# Packing filler into filler: the Furnas limit

A filler blend consists of $n$ size classes of solid, pore-free particles, numbered from the coarsest ($k=1$) to the finest ($k=n$). The solid volume of class $k$ is $V_k$, and the blend takes up the bulk volume $V$. Whatever part of $V$ is not solid is called void, whether air or resin fills it. The packing fraction is

$$\varphi=\frac{V_1+V_2+\dots+V_n}{V}.$$

Four premises hold throughout.

1. Each class, packed alone, fills at most the fraction $m$ of its container. The value of $m$ is the same for every class, and $0<m<1$.
2. A finer class treats the space left between the coarser particles as a plain container, and it fills at most the fraction $m$ of that space.
3. Finer particles fit into the voids of the coarser ones without pushing them apart, so the limit on a class does not depend on the finer classes.
4. A *packed* blend has the smallest bulk volume that premises 1 to 3 allow.

Together, the first three premises set one ceiling for each class:

$$V_k\le m\,\bigl(V-V_1-\dots-V_{k-1}\bigr),\qquad k=1,\dots,n. \tag{1}$$

For $k=1$ nothing is subtracted, and the ceiling reads $V_1\le mV$.

At each **Stop and predict**, cover the lines below it and write down your answer before you read on.

## Problem 1. One class and its voids

A single class with solid volume $S$ is packed. Find its bulk volume, its void volume and the fraction of the bulk volume that is void.

### Solution

Ceiling (1) with $k=1$ reads $S\le mV$, so $V\ge S/m$. By premise 4 the packed class takes the smallest such volume:

$$V=\frac{S}{m}.$$

The void volume is what remains after the solid is taken away:

$$V-S=\frac{S}{m}-S=\frac{1-m}{m}\,S.$$

Division by $V=S/m$ gives the void fraction $1-m$.

**Stop and predict.** A second, much finer class is now poured into these voids until they hold no more. Does the packing fraction become $2m$?

It cannot do so in general, because $2m$ exceeds 1 as soon as $m>1/2$, and solid cannot fill more than the whole volume. The second class has a smaller container than the first. Problem 2 works out how much it adds.

## Problem 2. Fill the voids once

A bulk volume $V$ is packed with coarse particles. Fine particles then fill the voids up to their own ceiling. Find the packing fraction $\varphi_2$ and the share $c$ of coarse filler in the total solid volume.

### Solution

The coarse class contributes $V_1=mV$ and leaves the void volume $(1-m)V$. This void is the container of the fine class, which fills the fraction $m$ of it:

$$V_2=m(1-m)V.$$

The bulk volume stays at $V$ by premise 3. The packing fraction is therefore

$$\varphi_2=m+m(1-m)=2m-m^2=1-(1-m)^2.$$

**Stop and predict.** Does this blend contain more coarse or more fine filler?

The coarse share is

$$c=\frac{V_1}{V_1+V_2}=\frac{m}{m+m(1-m)}=\frac{1}{2-m}.$$

Since $0<m<1$, the denominator lies between 1 and 2, and $c$ lies between $1/2$ and 1. The coarse class forms the larger part.

This recipe came from a particular way of filling: coarse first, then fine up to the brim. It remains to be shown that no other mixing ratio packs more densely. For that we need the packing fraction at every ratio.

## Problem 3. Any mixing ratio of two classes

A unit volume of solid contains the coarse share $x$ and the fine share $1-x$, with $0\le x\le1$. Find the packing fraction $\varphi(x)$ of the packed blend.

### Solution

With $V_1=x$ and $V_2=1-x$, the two ceilings (1) are

$$x\le mV,\qquad 1-x\le m(V-x).$$

Solve each of them for $V$. The coarse ceiling gives

$$V\ge\frac{x}{m}.$$

The fine ceiling gives

$$V\ge x+\frac{1-x}{m}=\frac{1-(1-m)x}{m}.$$

Both must hold, so the packed volume equals the larger of the two bounds. The solid volume is 1, hence $\varphi=1/V$, and the larger volume belongs to the smaller packing fraction:

$$\varphi(x)=\min\left\{\frac{m}{x},\ \frac{m}{1-(1-m)x}\right\}. \tag{2}$$

At $x=0$ the coarse bound is $V\ge0$ and sets no limit, so the second expression applies there.

**Stop and predict.** What must (2) give at $x=0$ and at $x=1$?

Each end is a single class, so the answer must be $m$. At $x=0$ the second expression equals $m$. At $x=1$ the first expression equals $m$ and the second equals $m/m=1$; the smaller one is $m$. Both ends agree with Problem 1.

The two expressions describe two different structures. Where the second is the smaller, the fine class sets the volume, and the coarse particles fill less than the fraction $m$ of it: they are spread out in a packed bed of fines. Where the first is the smaller, the coarse class sets the volume, and its voids are only partly filled.

## Problem 4. The best ratio of two classes

Find the share $x^*$ at which $\varphi(x)$ is greatest, and the value of $\varphi$ there.

### Solution

**Stop and predict.** Would you set the derivative of (2) to zero?

That search finds nothing. The expression $m/x$ falls throughout as $x$ grows. The expression $m/[1-(1-m)x]$ rises throughout, because its denominator shrinks. Neither has a point of zero slope, so the maximum must lie at the kink where they cross.

At the crossing the denominators are equal:

$$x^*=1-(1-m)x^*\quad\Longrightarrow\quad(2-m)\,x^*=1\quad\Longrightarrow\quad x^*=\frac{1}{2-m}.$$

To the left of $x^*$, $\varphi$ is the rising expression and lies below its value at the crossing. To the right, $\varphi$ is the falling expression and again lies below that value. The crossing is therefore the maximum, with height

$$\varphi(x^*)=\frac{m}{x^*}=m(2-m)=1-(1-m)^2.$$

This is the recipe of Problem 2, now shown to be the best of all two-class recipes under the premises. At the peak both ceilings are met at once: the coarse class is packed, and so is the fine class within its voids.

A half-and-half blend has $x=1/2<x^*$, so it lies on the rising side, where

$$\varphi\!\left(\tfrac12\right)=\frac{m}{1-\frac{1-m}{2}}=\frac{2m}{1+m}.$$

## Problem 5. The cost of a weighing error

The coarse share misses $x^*$ by $\delta>0$, once upward and once downward, and both shares stay between 0 and 1. Compare the two packing fractions.

### Solution

**Stop and predict.** Which error costs more packing: too much coarse filler or too little?

With too much coarse filler, the falling expression applies:

$$\varphi(x^*+\delta)=\frac{m}{x^*+\delta}.$$

With too little, the rising expression applies. Its denominator is

$$1-(1-m)(x^*-\delta)=\bigl[1-(1-m)x^*\bigr]+(1-m)\delta=x^*+(1-m)\delta,$$

where the last step uses the crossing condition of Problem 4. Hence

$$\varphi(x^*-\delta)=\frac{m}{x^*+(1-m)\delta}.$$

Since $1-m<1$, the second denominator is the smaller one and the second packing fraction is the larger. Too much coarse filler costs more. A shortfall $\delta$ costs as much as an excess of $(1-m)\delta$.

The reason can be read from the volumes in Problem 3. At a fixed amount of solid, an excess $\delta$ of coarse filler enlarges the bulk volume by $\delta/m$. A shortfall $\delta$ enlarges it by $(1-m)\delta/m$, because each missing coarse volume is replaced by fine filler that brings its own voids along.

## Problem 6. From two classes to $n$

The voids left by two classes are filled by a third, those left by three by a fourth, and so on, each class up to its ceiling. Find the packing fraction $\varphi_n$ and the share $x_k$ of class $k$ in the total solid.

### Solution

**Stop and predict.** Which quantity changes by the same factor in every step: the solid fraction or the void fraction?

Let $e_k$ be the void fraction after class $k$ has been added, with $e_0=1$ for the empty container. Class $k$ fills the fraction $m$ of the void it finds, so its solid fraction of the bulk volume is

$$v_k=m\,e_{k-1}.$$

What remains is

$$e_k=e_{k-1}-m\,e_{k-1}=(1-m)\,e_{k-1}.$$

The void fraction is the quantity with the constant factor. After $n$ steps,

$$e_n=(1-m)^n,\qquad \boxed{\varphi_n=1-(1-m)^n}. \tag{3}$$

With $e_{k-1}=(1-m)^{k-1}$ the solid fraction of class $k$ is $v_k=m(1-m)^{k-1}$. Its share in the total solid follows by division by $\varphi_n$:

$$x_k=\frac{m(1-m)^{k-1}}{1-(1-m)^n}. \tag{4}$$

Two checks tie this to earlier results. For $n=2$ and $k=1$, (4) gives $m/[m(2-m)]=1/(2-m)$, as in Problem 4. For general $n$, the geometric sum

$$\sum_{k=1}^{n}m(1-m)^{k-1}=m\,\frac{1-(1-m)^n}{1-(1-m)}=1-(1-m)^n$$

shows that the shares add up to 1.

Equation (4) also gives $x_{k+1}/x_k=1-m$. Each class is smaller in amount than the next coarser one by the same factor, whatever the number of classes.

## Problem 7. No recipe does better

Show that (3) is an upper limit for every blend of $n$ classes that obeys (1), and find the recipes that reach it.

### Solution

**Stop and predict.** Could it pay to leave one class short, so that the finer ones find more room?

Write $v_k=V_k/V$ for an arbitrary recipe, and let $e_k=1-v_1-\dots-v_k$ be the void left by the first $k$ classes. Divided by $V$, ceiling (1) becomes

$$v_k\le m\,e_{k-1}.$$

Therefore

$$e_k=e_{k-1}-v_k\ge(1-m)\,e_{k-1}.$$

All factors are positive, so the inequalities can be chained from $k=n$ down to $k=1$:

$$e_n\ge(1-m)\,e_{n-1}\ge\dots\ge(1-m)^n e_0=(1-m)^n.$$

With $\varphi=1-e_n$ this is

$$\varphi\le1-(1-m)^n.$$

Suppose now that one class stays below its ceiling. Then its link in the chain is a strict inequality, and the later factors $1-m$ are positive and keep it strict. The limit is missed. It is reached only if every class meets its ceiling, and this fixes the shares as those in (4).

So it does not pay to leave a class short. The finer classes do find more room, but they fill only the fraction $m$ of it. Equation (3) is the Furnas limit for the premises stated at the start.

## Problem 8. How many classes, and how much resin?

A compound is to contain the volume fraction $\varphi^*$ of filler, with $0<\varphi^*<1$. Resin fills all voids. Find the least number of classes that permits this loading, and the resin volume per unit volume of filler.

### Solution

By Problem 7 the loading requires $\varphi^*\le1-(1-m)^n$, or

$$(1-m)^n\le1-\varphi^*.$$

Take logarithms: $n\ln(1-m)\le\ln(1-\varphi^*)$.

**Stop and predict.** What happens to the inequality sign in the division by $\ln(1-m)$?

It turns round, because $1-m<1$ makes this logarithm negative:

$$n\ge\frac{\ln(1-\varphi^*)}{\ln(1-m)}. \tag{5}$$

The least number of classes is the smallest whole number that satisfies (5).

A unit volume of compound holds $\varphi^*$ of filler and $1-\varphi^*$ of resin. The resin volume per unit volume of filler is

$$\rho(\varphi^*)=\frac{1-\varphi^*}{\varphi^*}=\frac{1}{\varphi^*}-1.$$

A packed blend needs $\rho(\varphi_n)=1/\varphi_n-1$ to fill its voids. If the loading stays below the limit, the difference

$$\Delta=\rho(\varphi^*)-\rho(\varphi_n)=\frac{1}{\varphi^*}-\frac{1}{\varphi_n} \tag{6}$$

is resin beyond what the packed bed can hold.

Each further class raises the limit by

$$\varphi_{n+1}-\varphi_n=(1-m)^n-(1-m)^{n+1}=m(1-m)^n,$$

so each gain is smaller than the one before by the factor $1-m$.

## Problem 9. An angular silica blend

An angular silica filler for a packaging compound packs to $m=$ 0.52 in each size class. The classes obey the four premises and have the same density.

(a) Find the best two-class recipe for a batch of 10 kg of silica, and its packing fraction.

(b) Find the packing fraction if the coarse share is too high or too low by 0.05, and that of a half-and-half blend.

(c) The compound is to hold the volume fraction 0.85 of silica. Find the least number of classes, the recipe for the same batch, and the surplus resin.

### Solution

The angular shape enters this model through $m$ alone. Equal densities make mass shares equal to volume shares.

**(a)** The best coarse share is

$$x^*=\frac{1}{2-m},$$

which gives 0.676. The batch takes 6.757 kg of coarse and 3.243 kg of fine silica. The packing fraction is $1-(1-m)^2=$ 0.770, compared with 0.52 for one class.

**(b)** **Stop and predict.** Use Problem 5 to say which of the two errors leaves the denser blend.

With too much coarse silica, $m/(x^*+\delta)$ gives 0.717. With too little, $m/[x^*+(1-m)\delta]$ gives 0.743. The shortfall leaves the denser blend, as derived. The half-and-half blend reaches $2m/(1+m)=$ 0.684.

How sharply does the packing fraction depend on the mixing ratio? The plot shows $\varphi(x)$ from (2) for two classes, with $m=$ 0.52 held fixed. The curve climbs to a kink at $x^*=$ 0.676 and drops more steeply just beyond it than it rose just before, so a small excess of coarse silica costs more than an equal shortfall.

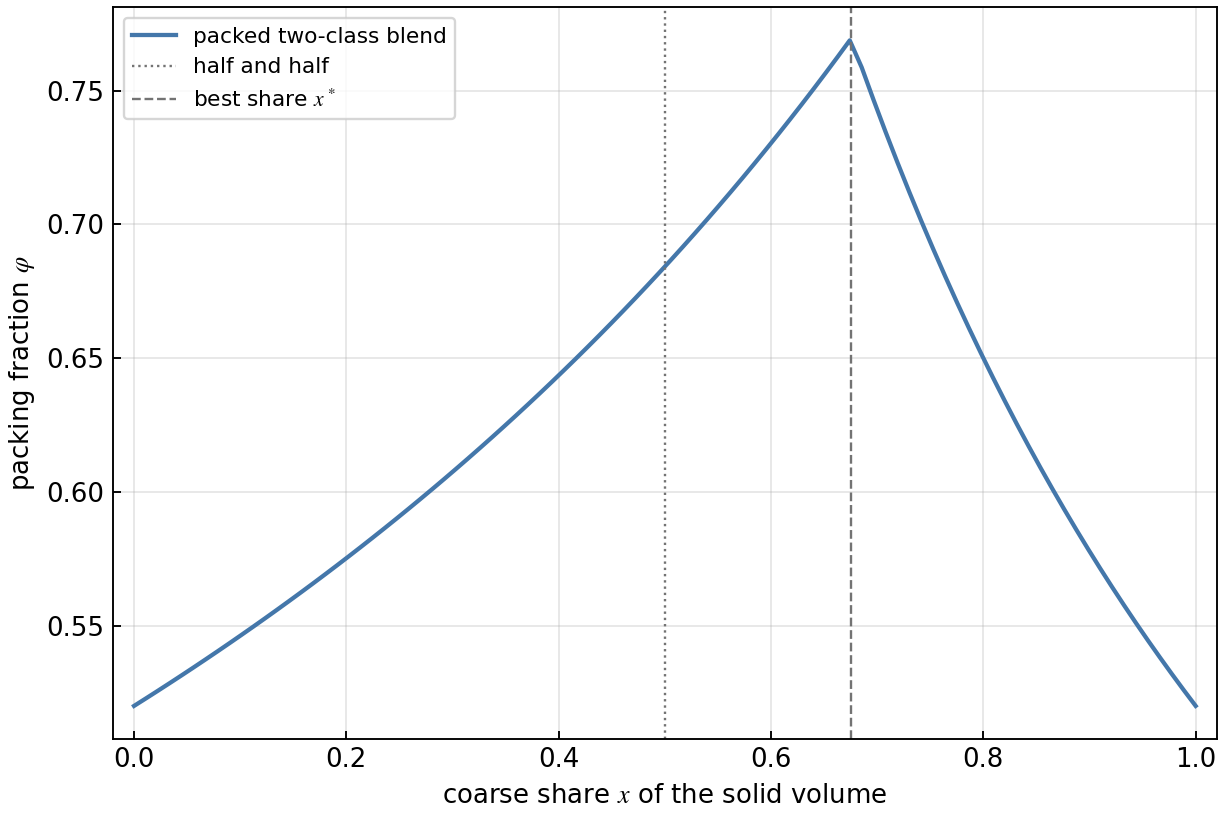

**(c)** The right-hand side of (5) is 2.58.

**Stop and predict.** How many classes does this call for?

The smallest whole number that is not below this value is 3. The limits confirm it:

| Classes $n$ | Limit $\varphi_n$ | Gain from the last class | Share of the coarsest class | Resin per volume of silica, packed |
|---|---|---|---|---|
| 1 | 0.52 | 0.52 | 1 | 0.923 |
| 2 | 0.770 | 0.250 | 0.676 | 0.299 |
| 3 | 0.889 | 0.120 | 0.585 | 0.124 |
| 4 | 0.947 | 0.0575 | 0.549 | 0.0561 |

Two classes stay below the required loading at any mixing ratio, by Problem 7. Three classes exceed it.

Equation (4) with $n=3$ gives the recipe for the batch:

- coarse: 5.847 kg
- medium: 2.806 kg
- fine: 1.347 kg

Each mass is the one above it times $1-m=$ 0.480.

At the required loading the compound holds 0.176 volumes of resin per volume of silica. The packed three-class bed takes up 0.124 of these. By (6), the surplus is $\Delta=$ 0.0521 volumes of resin per volume of silica.